Dear colleague,

The Usadel equation drops the pairing energies against the scattering rate. For the kinetic inductance of your 4 nm NbN nanowire, the first correction to this step contains a logarithm, so it is not simply proportional to l/ξ₀.

Conventions: ω = πk_BT(2n+1) is a Matsubara energy, e is the carrier charge with its sign, τ₁, τ₂, τ₃ are Pauli matrices, and τ without index is the elastic scattering time. The mean free path is l = vτ, with v the Fermi speed, and D = vl/3. Scattering is isotropic and nonmagnetic, and pairing is s-wave.

**Where the assumption enters**

Start from the Eilenberger equation with g² = 1:

ħv n·∂g + [ωτ₃ + Δ̂ + (ħ/2τ)⟨g⟩, g] = 0.

Here n is the direction of the Fermi velocity, ⟨…⟩ averages over n, and ∂X = ∇X − (ie/ħ)A[τ₃, X]. Insert g = g₀ + n·g₁. The p harmonic obeys

ħv ∂g₀ + [ωτ₃ + Δ̂ + (ħ/2τ)g₀, g₁] = 0.

The assumption l ≪ ξ₀ = ħv/(πΔ) is used here: ωτ₃ + Δ̂ is dropped beside (ħ/2τ)g₀. Since g₀ and g₁ anticommute, g₁ = −l g₀∂g₀. The s harmonic then gives the Usadel equation,

ħD ∂(g₀∂g₀) = [ωτ₃ + Δ̂, g₀].

With diagonal elements ±cos θ, upper off-diagonal element sin θ e^(iφ) and q = ∇φ − 2eA/ħ, it becomes, together with current conservation,

(ħD/2)∇²θ = ω sin θ − Δ cos θ + (ħD/2)q² sin θ cos θ,
j = (σ/e) 2πk_BT Σ_{ω>0} q sin²θ.

**Keeping the dropped term**

Take a uniform wire with specular surfaces and a small uniform q along it, and work to first order in q. In the gauge φ = 0, the zeroth-order solution is g₀ = (ωτ₃ + Δτ₁)/E, with E = √(ω² + Δ²) and sin θ = Δ/E. It commutes with the scattering term, so τ does not enter θ.

The dropped matrix is therefore E g₀, and the p equation can be solved with it included:

g₁ = −l g₀∂g₀ / (1 + 2τE/ħ).

The source is proportional to n·q, so no higher harmonic appears at this order. The τ₃ component of g₁ is iql sin²θ/(1 + 2τE/ħ). With N₀ the density of states per spin and σ = 2e²N₀D, the current j = −4πi e N₀ k_BT Σ_{ω>0} ⟨v n ½Tr(τ₃g)⟩ becomes

j = (σ/e) 2πk_BT Σ_{ω>0} q sin²θ / (1 + 2τE/ħ).

At zero temperature 2πk_BT Σ becomes ∫dω. Put ω = Δu and x = 2τΔ/ħ = (2/π) l/ξ₀. Then j = (σΔ/e) J q, where

J = ∫₀^∞ du / [(1 + u²)(1 + x√(1 + u²))]
= π/2 − x ∫₀^∞ du / [√(1 + u²)(1 + x√(1 + u²))].

Substituting u = sinh s gives, for x < 1,

J = π/2 − x arcosh(1/x)/√(1 − x²).

Setting x = 0 inside the last integral would make it diverge. For 1 ≪ u ≪ 1/x its integrand is close to 1/u, so equal intervals of ln ω between Δ and ħ/2τ contribute equally. This produces the logarithm.

With q = −2eA/ħ and electric field −∂A/∂t, the sheet kinetic inductance is L□ = ħR□/(2ΔJ), where R□ = 1/(σd) for thickness d. The Usadel value is L₀ = ħR□/(πΔ), and for small x

L□/L₀ = 1 + (2/π) x ln(2/x) + O(x² ln²(2/x)).

**Size in your wire**

I use a model wire at zero temperature with thickness 4 nm, width 100 nm and length 10 µm. I assume a gap Δ = 2 meV, a Fermi speed of 10⁶ m/s, a resistivity of 4 × 10⁻⁶ Ω m, and a mean free path of one lattice constant, 4.391 Å (compiled value, Wright 2023). The results belong to this model.

| Quantity | Value |
|---|---|
| l/ξ₀ | 0.00419 |
| x | 0.00267 |
| Usadel inductance per square | 105 pH |
| First correction, (2/π) x ln(2/x) | 1.12 % |
| Correction from the full J | 1.14 % |
| Usadel inductance of the wire | 10.5 nH |
| Added inductance, full J | 0.119 nH |

The correction is 4.21 times x because of the logarithm. Thickness enters through R□, which cancels from L□/L₀ at fixed l.

The first correction is compared with the full-J result for L□/L₀ − 1 at zero temperature, both divided by x, so that a correction proportional to l/ξ₀ would give a horizontal line. Both curves fall as x grows. They nearly coincide at the model wire's x = 0.00267, marked by the vertical line, and separate towards larger x, where the first correction is too small.

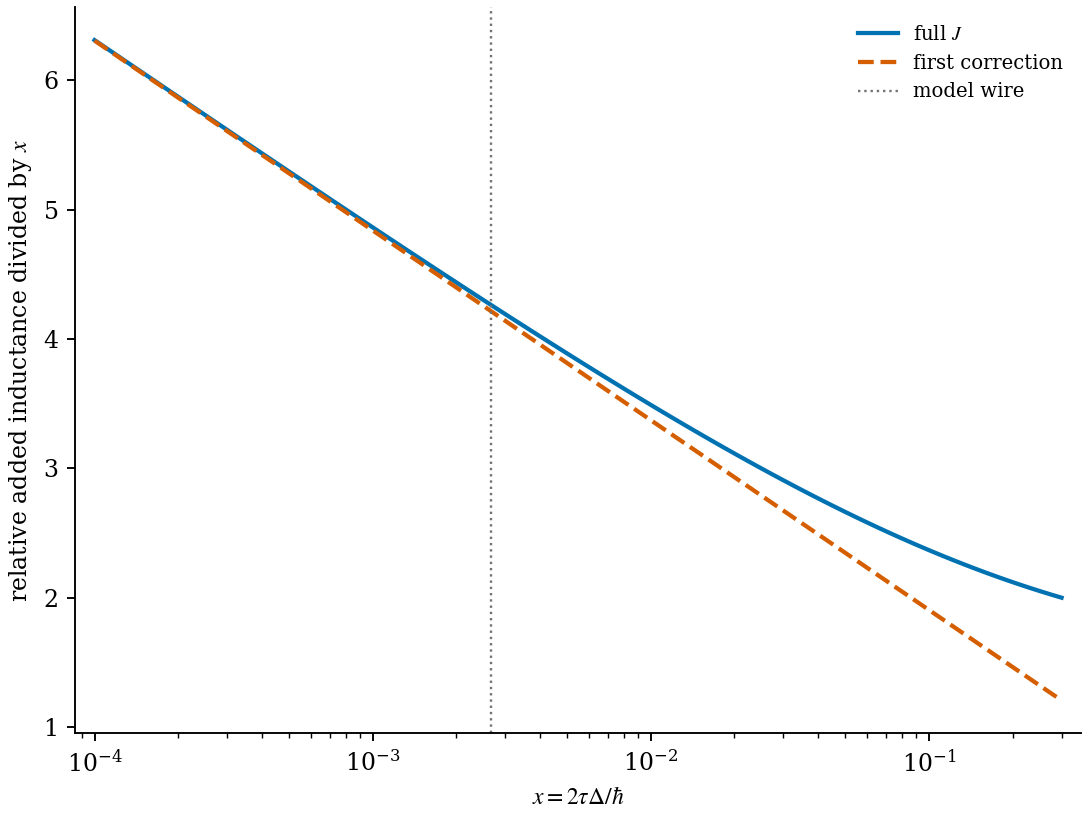

If you extract the gap from measured L□ and R□ with the Usadel formula, you obtain ħR□/(πL□) = (2J/π)Δ. In this model that is too low by 22.5 µeV.